# Critical stiffness for steady sliding: a wrong attempt with mixed logarithms

## Model

A diamond-like carbon slider in dry nitrogen carries a constant normal load $N$ = 2 mN. It is pulled through a spring of stiffness $k>0$ whose far end moves at speed $V_L$. We assume quasistatic motion (no inertia), a slider speed $V>0$, and rate-and-state friction with contact ageing:

$$\mu=\mu_0+a\ln\frac{V}{V_0}+b\ln\frac{V_0\theta}{D_c},\qquad \dot\theta=1-\frac{V\theta}{D_c}.\tag{1}$$

Here $\theta$ is the contact age, $D_c$ the memory distance, $a>0$ the direct coefficient, $b$ the evolution coefficient, and $\mu_0$ the steady friction coefficient at the reference speed $V_0$.

These values are assumed, so the results describe the model rather than the material:

- A sudden tenfold rise of $V$ raises $\mu$ by $A$ = 0.012.
- Each e-fold of contact age adds $b$ = 0.01.
- $D_c$ = 20 nm, $k$ = 300 N/m and $V_L$ = 200 nm/s.

## The attempt (wrong)

1. Steady sliding is linearly stable for $k>k_c=N(b-a)/D_c$.
2. The direct coefficient is the stated jump, $a=A$.
3. Hence $k_c^{\rm wrong}=N(b-A)/D_c$ = −200 N/m.
4. **Wrong conclusion:** the threshold is negative, so any spring gives stable sliding.

## The symptom

In steady sliding $\theta=D_c/V$, and (1) becomes

$$\mu_{ss}=\mu_0+(a-b)\ln(V/V_0).$$

The attempt therefore has steady friction **rising** by $(A-b)\ln 10$ = 0.00461 per decade of speed.

Now follow a tenfold speed step using the inputs directly. Friction first jumps by $A$. The age then relaxes to a tenth of its former value, which removes $b\ln 10$ = 0.0230. The net change is −0.0110, so steady friction **falls**. The attempt contradicts its own inputs.

## The faulty line

Line 2 puts a coefficient per decade into a law written with natural logarithms. The age is continuous across a sudden step, so (1) gives $A=a\ln 10$. The line should read

$a=A/\ln 10$ = 0.00521.

## The mended derivation

Differentiating the balance between spring force and friction gives

$$k(V_L-V)=N\left(a\frac{\dot V}{V}+b\frac{\dot\theta}{\theta}\right).$$

Put $V=V_L(1+u)$, $\theta=(D_c/V_L)(1+w)$ and $\kappa=kD_c/N$. Let primes denote derivatives with respect to $\tau=V_Lt/D_c$. To first order in $u$ and $w$,

$$w'=-u-w,\qquad au'+bw'=-\kappa u.$$

Solutions proportional to $e^{s\tau}$ require

$$as^2+\left[\kappa-(b-a)\right]s+\kappa=0.\tag{2}$$

Since $a$ and $\kappa$ are positive, both roots have negative real parts precisely when the middle coefficient is positive. Steady sliding is thus linearly stable for

$$\boxed{k>k_c=\frac{N(b-a)}{D_c}=\frac{N}{D_c}\left(b-\frac{A}{\ln 10}\right)}$$

and at any positive stiffness if $b<a$.

## Size of the error

The correct threshold is $k_c$ = 479 N/m. The attempt falls short by

$k_c-k_c^{\rm wrong}=\dfrac{NA}{D_c}\left(1-\dfrac{1}{\ln 10}\right)$ = 679 N/m,

enough to reverse the verdict: the 300 N/m spring lies below $k_c$, and steady sliding is **unstable**.

For which values of the jump $A$ does the slip in the logarithm reverse the verdict? The plot shows both thresholds against $A$ at fixed $N$ = 2 mN, $b$ = 0.01 and $D_c$ = 20 nm: the wrong line falls too steeply by a factor $\ln 10$ and drops below the spring's 300 N/m at $A$ = 0.0070, whereas the correct one does so only at $A$ = 0.016. Between these values, a range that includes the assumed $A$ = 0.012, the attempt predicts stable sliding where it is in fact unstable.

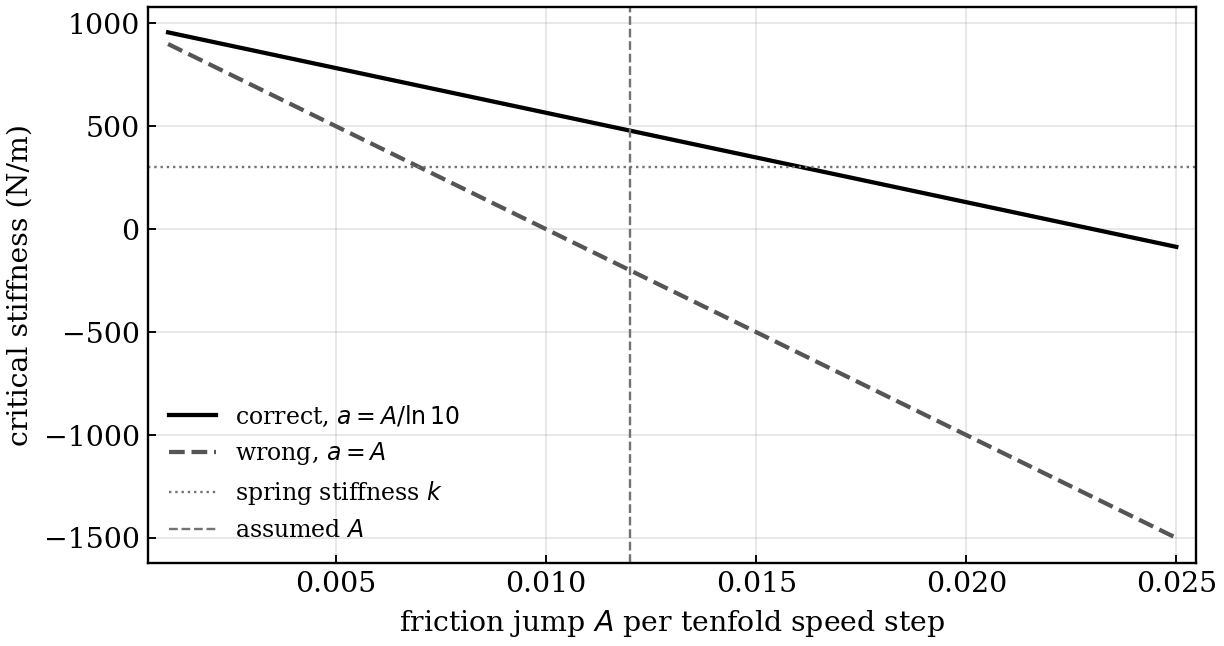

For this spring the roots of (2) are $s=\sigma\pm i\omega$, with

$$\sigma=\frac{b-a-\kappa}{2a},\qquad \omega=\sqrt{\frac{\kappa}{a}-\sigma^2}.$$

Within the linearised model, a speed disturbance oscillates with period $2\pi D_c/(\omega V_L)$ = 0.850 s and grows by a factor $e^{2\pi\sigma/\omega}$ = 4.30 in each cycle.